\section*{The CT-AUX decoupling and its equivalence with CT-INT}

\subsection*{Premises}

Continuous-time quantum Monte Carlo samples the terms of a power series for the partition function. We construct its auxiliary-field form (CT-AUX) and its interaction-expansion form (CT-INT), and prove that their terms agree one by one. Answer each prompt before reading on.

Take $L$ sites $x$, each with one orbital and two fermion species $\sigma=\pm1$, also written $\uparrow,\downarrow$. With $n_{x\sigma}=c^\dagger_{x\sigma}c_{x\sigma}$, the Hamiltonian is
\begin{equation}
H=H_0+U\sum_x v_x,\qquad
v_x=n_{x\uparrow}n_{x\downarrow}-\tfrac12\,(n_{x\uparrow}+n_{x\downarrow}).
\end{equation}
We assume that $L$ and $\beta=1/k_BT$ are finite, that $U>0$, and that $H_0$ is Hermitian, quadratic and conserves the particle number of each species. The chemical potential belongs to $H_0$, as does the on-site energy $U/2$ that compensates the linear term in $v_x$. Write $Z=\mathrm{Tr}\,e^{-\beta H}$ and $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$, with thermal averages $\langle\cdot\rangle$ and $\langle\cdot\rangle_0$. Operators evolve as $O(\tau)=e^{\tau H_0}Oe^{-\tau H_0}$.

\subsection*{Step 1: decouple one site}

\textbf{Predict.} Evaluate $v$ on the four states of a site. Can you write it through $m=n_\uparrow-n_\downarrow$?

Because $n_\sigma^2=n_\sigma$, we have $m^2=n_\uparrow+n_\downarrow-2n_\uparrow n_\downarrow$, so $v=-m^2/2$. It vanishes on the empty and doubly occupied states and equals $-1/2$ on the singly occupied ones. Introduce a free dimensionless constant $K>0$ and an Ising field $s=\pm1$, and try
\begin{equation}\label{eq:aux}
\frac{K}{\beta}-Uv=\frac{K}{2\beta}\sum_{s=\pm1}e^{\gamma s m}.
\end{equation}

\textbf{Predict.} Four states must be matched with one number $\gamma$. Why is that enough?

Both sides are diagonal in the occupation basis, and the right side is $(K/\beta)\cosh(\gamma m)$, which is even in $m$. For $m=0$ both sides equal $K/\beta$. For $m=\pm1$ we need $K/\beta+U/2=(K/\beta)\cosh\gamma$. Hence \eqref{eq:aux} is an operator identity when
\begin{equation}\label{eq:gamma}
\cosh\gamma=1+\frac12\,\frac{\beta U}{K}.
\end{equation}
The right side exceeds 1, so there is one positive root $\gamma$, which we choose.

\subsection*{Step 2: expand the partition function}

Define $W=\sum_x(K/\beta-Uv_x)$. Then $H_0-W=H-LK/\beta$, so the trace of $e^{-\beta(H_0-W)}$ is $e^{LK}Z$. The factor $e^{LK}$ cancels from thermal averages, which are therefore independent of $K$.

\textbf{Predict.} Does the expansion in $W$ carry a factor $(-1)^k$ at order $k$?

It does not. The operator $S(\tau)=e^{\tau H_0}e^{-\tau(H_0-W)}$ obeys $\mathrm{d}S/\mathrm{d}\tau=W(\tau)S(\tau)$ with $S(0)=1$, and $e^{LK}Z/Z_0=\langle S(\beta)\rangle_0$. Iterate the integrated equation and insert \eqref{eq:aux} for each factor $W$:
\begin{equation}\label{eq:series}
e^{LK}\frac{Z}{Z_0}=\sum_{k=0}^\infty\;\sum_{\{x_i,s_i\}}\;
\int_{0<\tau_1<\dots<\tau_k<\beta}\mathrm{d}\tau_1\cdots\mathrm{d}\tau_k\;w_{\mathrm{AUX}},
\end{equation}
\begin{equation}
w_{\mathrm{AUX}}=\Big(\frac{K}{2\beta}\Big)^k
\big\langle e^{\gamma s_km_{x_k}(\tau_k)}\cdots e^{\gamma s_1m_{x_1}(\tau_1)}\big\rangle_0 .
\end{equation}
A configuration is a list of $k$ vertices $(x_i,\tau_i,s_i)$. The Hilbert space has finite dimension, so each vertex operator $(K/2\beta)e^{\gamma sm_x(\tau)}$ has a norm below some constant $C$ on $0\le\tau\le\beta$. Order $k$ thus contributes at most $(2\beta LC)^k/k!$ in magnitude, and the series converges absolutely.

\subsection*{Step 3: evaluate the trace}

\textbf{Predict.} Each vertex is the exponential of an occupation difference. How can Wick's theorem be applied to it?

The average factorises over $\sigma$, because $H_0$ is a sum of commuting parts for the two species. For either species, $n^2=n$ gives
\begin{equation}
e^{\gamma\sigma s_in}=1+\lambda_{i\sigma}n,\qquad
\lambda_{i\sigma}=e^{\gamma\sigma s_i}-1 .
\end{equation}
Define the $k\times k$ matrix
\begin{equation}
(G_\sigma)_{ij}=\big\langle\mathcal T\,c^\dagger_{x_i\sigma}(\tau_i)\,c_{x_j\sigma}(\tau_j)\big\rangle_0,
\qquad (G_\sigma)_{ii}=\langle n_{x_i\sigma}\rangle_0 ,
\end{equation}
where $\mathcal T$ moves later times to the left, with a minus sign for each exchange. Since $H_0$ is quadratic, Wick's theorem applies: the time-ordered average of the occupations at any subset $I$ of the vertices is the principal minor $\det(G_\sigma)_I$. Multiplying out the factors $1+\lambda_{i\sigma}n$ gives $\sum_I\det(G_\sigma)_I\prod_{i\in I}\lambda_{i\sigma}$. This is the principal-minor expansion of $\det(1+\Lambda_\sigma G_\sigma)$, with $\Lambda_\sigma=\mathrm{diag}(\lambda_{i\sigma})$. Therefore
\begin{equation}\label{eq:waux}
w_{\mathrm{AUX}}=\Big(\frac{K}{2\beta}\Big)^k\prod_\sigma\det A_\sigma,
\qquad A_\sigma=1+\Lambda_\sigma G_\sigma .
\end{equation}

\subsection*{Step 4: construct CT-INT}

CT-INT keeps the interaction as a product of shifted occupations. Our convention for the shifts is $\alpha_{\sigma s}=\tfrac12-\sigma s\delta$, with $\delta>\tfrac12$. The vertex operator is
\begin{equation}\label{eq:Q}
Q_s=-\frac U2\,(n_\uparrow-\alpha_{\uparrow s})(n_\downarrow-\alpha_{\downarrow s})
=\frac U2\Big(\delta^2-\frac14-v+s\delta m\Big),
\end{equation}
where the second form uses $(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12)=v+\tfrac14$.

\textbf{Predict.} Sum over $s$ and compare with \eqref{eq:aux}. Which $K$ belongs to a given $\delta$?

The term odd in $s$ cancels, leaving $\sum_sQ_s=U(\delta^2-\tfrac14)-Uv$. This equals the left side of \eqref{eq:aux} when
\begin{equation}\label{eq:map}
K=\beta U\Big(\delta^2-\frac14\Big),
\end{equation}
a one-to-one map between $\delta>\tfrac12$ and $K>0$. The expansion \eqref{eq:series} can then be repeated with $Q_s$ at each vertex. Multiplying out the factors $n-\alpha$ and summing the principal minors as in Step 3 gives
\begin{equation}\label{eq:wint}
w_{\mathrm{INT}}=\Big(-\frac U2\Big)^k\prod_\sigma\det D_\sigma,
\qquad D_\sigma=G_\sigma-\mathrm{diag}(\alpha_{\sigma s_i}).
\end{equation}

\subsection*{Step 5: compare single configurations}

\textbf{Predict.} The vertices agree after summation over $s$. Do they also agree for each $s$?

By \eqref{eq:Q} and \eqref{eq:map}, $Q_s=\tfrac U2(\delta^2-\tfrac14)=K/2\beta$ for $m=0$, while $Q_s=\tfrac U2(\delta+sm/2)^2$ for $m=\pm1$. The ratio of the second value to the first is $[(\delta+\tfrac12)/(\delta-\tfrac12)]^{sm}$. Consequently
\begin{equation}\label{eq:vertex}
Q_s=\frac{K}{2\beta}\,e^{\gamma sm},\qquad
e^\gamma=\frac{\delta+\frac12}{\delta-\frac12}.
\end{equation}
This is the $\gamma$ of \eqref{eq:gamma}, since it is positive and its hyperbolic cosine is $(\delta^2+\tfrac14)/(\delta^2-\tfrac14)=1+\tfrac12\beta U/K$.

\textbf{Predict.} How are $A_\sigma$ and $D_\sigma$ related, and where does the minus sign in \eqref{eq:wint} come from?

Equation \eqref{eq:vertex} gives $\lambda_{i\sigma}=1/(\delta-\tfrac12)$ for $\sigma s_i=1$ and $\lambda_{i\sigma}=-1/(\delta+\tfrac12)$ for $\sigma s_i=-1$. In both cases $\lambda_{i\sigma}\alpha_{\sigma s_i}=-1$, so
\begin{equation}
A_\sigma=\Lambda_\sigma D_\sigma,\qquad
\lambda_{i\uparrow}\lambda_{i\downarrow}=-\frac{1}{\delta^2-\frac14}=-\frac{\beta U}{K}.
\end{equation}
The matrices differ by a rescaling of rows. Taking the row factors out of \eqref{eq:waux} yields
\begin{equation}\label{eq:equal}
w_{\mathrm{AUX}}=\Big(\frac{K}{2\beta}\Big)^k\Big(-\frac{\beta U}{K}\Big)^k\prod_\sigma\det D_\sigma=w_{\mathrm{INT}} .
\end{equation}
Under the stated premises and \eqref{eq:map}, every configuration has the same weight in both methods. Their distributions of orders and their average signs therefore coincide.

The same moves also give the same Markov chain. Propose with equal probability either inserting a vertex with uniformly drawn site, time and field, or removing a uniformly chosen vertex. Between orders $k$ and $k+1$ the proposal factors are $1/(2\beta L)$ and $1/(k+1)$. Detailed balance for $|w|$ holds if insertion is accepted with probability $\min(1,r)$ and the reverse removal with $\min(1,1/r)$, where
\begin{equation}
r=\frac{LK}{k+1}\prod_\sigma\left|\frac{\det A'_\sigma}{\det A_\sigma}\right|
=\frac{L\beta U}{k+1}\prod_\sigma\left|\frac{\det D'_\sigma}{\det D_\sigma}\right|
\end{equation}
and primes mark the enlarged configuration.

\subsection*{Step 6: find the mean order}

\textbf{Predict.} Replace $W$ by $zW$. What does a derivative with respect to $z$ count?

Order $k$ acquires the factor $z^k$, so the logarithmic derivative at $z=1$ is the mean order $\langle k\rangle$, taken with the signed weights. Cyclicity of the trace gives
\begin{equation}
\langle k\rangle=\frac{\partial}{\partial z}\ln\mathrm{Tr}\,e^{-\beta(H_0-zW)}\Big|_{z=1}=\beta\langle W\rangle .
\end{equation}
Let $n$ and $d$ be the site averages of $\langle n_{x\uparrow}+n_{x\downarrow}\rangle$ and $\langle n_{x\uparrow}n_{x\downarrow}\rangle$. Then
\begin{equation}\label{eq:order}
\frac{\langle k\rangle}{L}=K+\beta U\Big(\frac n2-d\Big)
=\beta U\Big(\delta^2-\frac14+\frac n2-d\Big).
\end{equation}
Since $n-2d$ is the average of $m^2$, it lies between 0 and 1. The mean order per site thus lies between $K$ and $K+\beta U/2$.

\subsection*{Illustration: one bond of a $J_{\mathrm{eff}}=1/2$ model}

In the one-band model of Sr$_2$IrO$_4$, let $\sigma$ label the two states of a $J_{\mathrm{eff}}=1/2$ doublet on each Ir site. Keep one bond, so that there are two sites and
\begin{equation}
H_0=-t\sum_\sigma\big(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\big).
\end{equation}
We assume $t=0.25$~eV and $U=2$~eV; the results belong to this two-site model, not to the material. At $k_BT=0.05$~eV, $\beta U=40.0$. Choosing $K=1$ gives $\gamma=3.737$ from \eqref{eq:gamma} and $\delta=0.5244$ from \eqref{eq:map}.

\textbf{Predict.} Can a weight be negative here?

The substitution $c_{1\sigma}\to c^\dagger_{1\sigma}$, $c_{2\sigma}\to-c^\dagger_{2\sigma}$ preserves $H_0$ and sends $n_{x\sigma}$ to $1-n_{x\sigma}$. Applied to the down species, it gives $\det A_\downarrow=e^{-\gamma\sum_is_i}\det A_\uparrow$, so no weight is negative. Applied to both species, it preserves $H$, so $n=1$.

Place one vertex on each site, with $\tau_2-\tau_1=\tau$. The orbitals $(c_1\pm c_2)/\sqrt2$ have energies $\epsilon=\mp t$ and contribute $\pm\tfrac12e^{\epsilon\tau}/(e^{\beta\epsilon}+1)$ to $G_{21}$. Their sum is
\begin{equation}
g(\tau)=\frac{\sinh[t(\beta/2-\tau)]}{2\cosh(\beta t/2)} .
\end{equation}
Antiperiodicity gives $G_{12}=-g(\beta-\tau)=g(\tau)$, and $G_{11}=G_{22}=\tfrac12$. Equations \eqref{eq:waux} and \eqref{eq:wint} become
\begin{equation}
\begin{aligned}
\beta^2w_{\mathrm{AUX}}&=\frac{K^2}{4}\Big(\cosh^2\frac\gamma2-4s_1s_2\,g^2\sinh^2\frac\gamma2\Big)^2,\\
\beta^2w_{\mathrm{INT}}&=\frac{(\beta U)^2}{4}\big(\delta^2-s_1s_2\,g^2\big)^2 .
\end{aligned}
\end{equation}
At $\tau/\beta=0.1$, $g=0.2957$. For opposite fields the two formulas give 52.55 and 52.55; for equal fields they give 14.07 and 14.07, as \eqref{eq:equal} requires.

The plot below shows $\beta^2w_{\mathrm{INT}}$ for these two vertices as a function of $\delta$, at $\tau/\beta=0.1$ and $\beta U=40.0$, with horizontal lines marking $\beta^2w_{\mathrm{AUX}}$ for $K=1$. The CT-INT weights for opposite and for equal fields both rise with $\delta$. They cross their CT-AUX values at the same point, $\delta=0.5244$, which is the shift that \eqref{eq:map} assigns to this $K$.

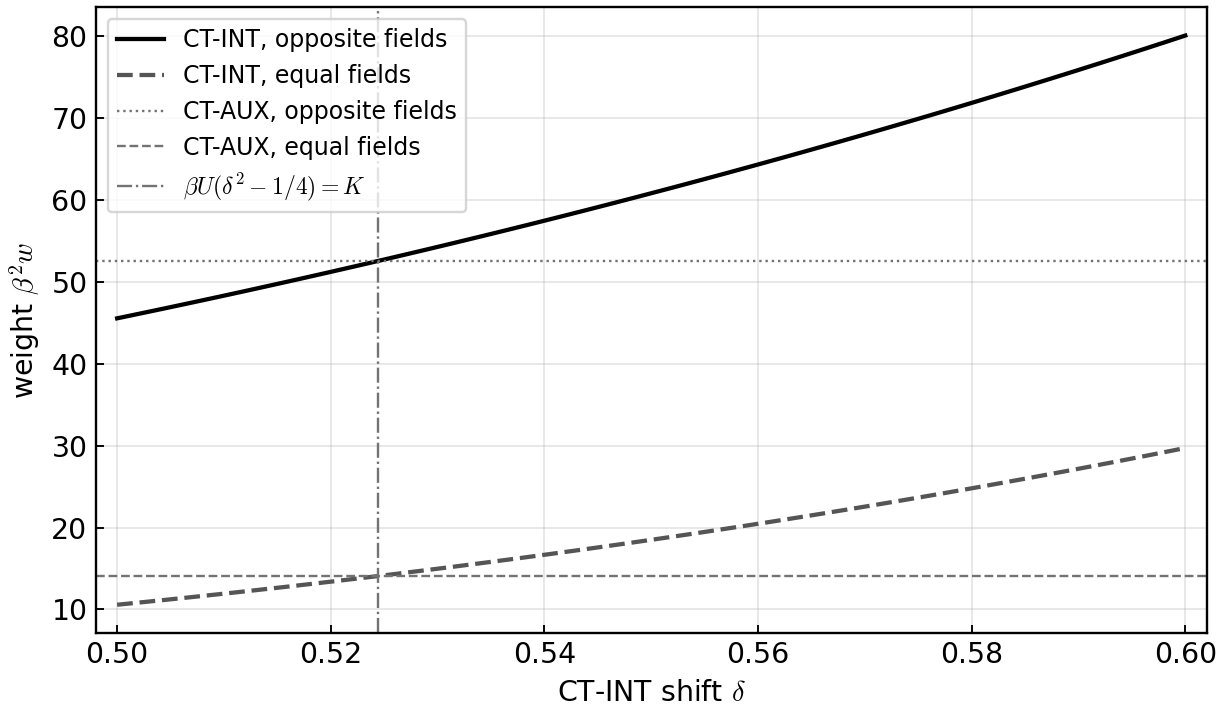

The mean order follows from the sixteen levels of $H$. The empty and full states have energy 0. The one- and three-particle sectors together contain $-U/2+t$ and $-U/2-t$ four times each. The two-particle sector contains a triplet at $-U$ and an odd combination of doubly occupied sites at 0. Its remaining two states, the singlet at $-U$ and the even combination at 0, are coupled by a matrix element of magnitude $2t$, giving $-U/2\pm\Omega$ with $\Omega=\sqrt{U^2/4+4t^2}$. Hence
\begin{equation}
Z=3+3e^{\beta U}+e^{\beta U/2}\big(8\cosh\beta t+2\cosh\beta\Omega\big).
\end{equation}
Because $\partial\ln Z/\partial U=-\beta\sum_x\langle v_x\rangle=\beta(1-2d)$,
\begin{equation}
1-2d=\frac{3e^{\beta U}+e^{\beta U/2}\big[4\cosh\beta t+\cosh\beta\Omega+(U/2\Omega)\sinh\beta\Omega\big]}{Z}.
\end{equation}
This gives $d=0.0206$, and \eqref{eq:order} gives $\langle k\rangle=L[K+\beta U(\tfrac12-d)]=40.4$ for both methods.

\textbf{Predict.} Raise $\delta$ to 1. Which of $d$ and $\langle k\rangle$ changes?

The double occupancy is a thermal average of $H$ and keeps its value. By \eqref{eq:map} the equivalent CT-AUX constant becomes $K=30$, and the mean order of both methods rises to $\langle k\rangle=98.4$.